The refractive behaviour of a material just above an absorption line is often estimated with a single-pole formula,

$$\varepsilon_1-1\approx-\sqrt{\frac{2}{\pi}}\,\frac{A\sigma}{\omega-\omega_0},$$

where $\varepsilon_1$ is the real part of the permittivity. Here it is tested on a model absorption line of Gaussian shape, with height $A$, standard deviation $\sigma$ and centre $\omega_0=20\sigma$. Because the material's response in time is real, the absorption spectrum also has a mirror line of opposite sign at $-\omega_0$. Causality then fixes the exact $\varepsilon_1$ from the two lines together. The simple formula ignores both the Gaussian width and the mirror line, and the figure shows what each omission costs.

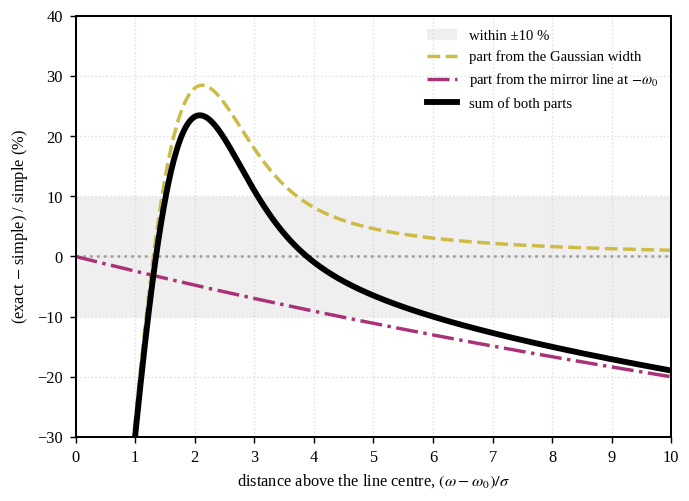

**Exercise**

Let $x=(\omega-\omega_0)/\sigma$.

1. Find the longest continuous range of $x$ in which the simple formula for $\varepsilon_1-1$ is good to 10 %. Express it also in units of $\omega_0$.
2. A colleague adds the missing mirror pole, which multiplies the simple result by $40/(x+40)$. From which $x$ up to the edge of the plot is the new formula good to 10 %? Is it better than the old one everywhere in the range from part 1?

**Solution**

**1.** Follow the black curve through the grey band. It first shoots up through the band in about $0.3\sigma$. There the pole formula, which diverges at the line centre, merely crosses the exact curve, which stays finite. The useful stretch begins where the black curve comes back down into the band, at $x\approx3.1$, and ends where it leaves through the bottom, at $x\approx6.0$. With $\omega=\omega_0(1+x/20)$, this is

$$1.16\,\omega_0\lesssim\omega\lesssim1.30\,\omega_0 .$$

**2.** The mirror line is more than $40\sigma$ away, so a pole describes it very well. Adding that pole removes the magenta part and leaves the yellow one. The yellow values are percentages of the old formula, so they must be divided by $40/(x+40)$ to become percentages of the new one.

Near $x=3.8$ this factor is $40/43.8=0.91$, and the yellow curve stands at about 9 %. The new error is $9/0.91\approx10\,\%$, so the range starts at $x\approx3.8$. At the right edge, the yellow 1 % becomes $1/0.8\approx1.3\,\%$. The new formula therefore holds from $3.8\sigma$ to the end of the plot.

It is not better everywhere. Between about $3.1\sigma$ and $3.8\sigma$ the old formula meets the 10 % limit and the more complete one fails it. The reason is visible where the black curve crosses zero on its way down: the yellow and magenta curves lie equally far from zero, on opposite sides. The old formula succeeds there because two errors cancel, and repairing one exposes the other.

For this line, use the single pole from about $3.1\sigma$ to $6\sigma$ if 10 % is enough. Farther out, include the mirror pole.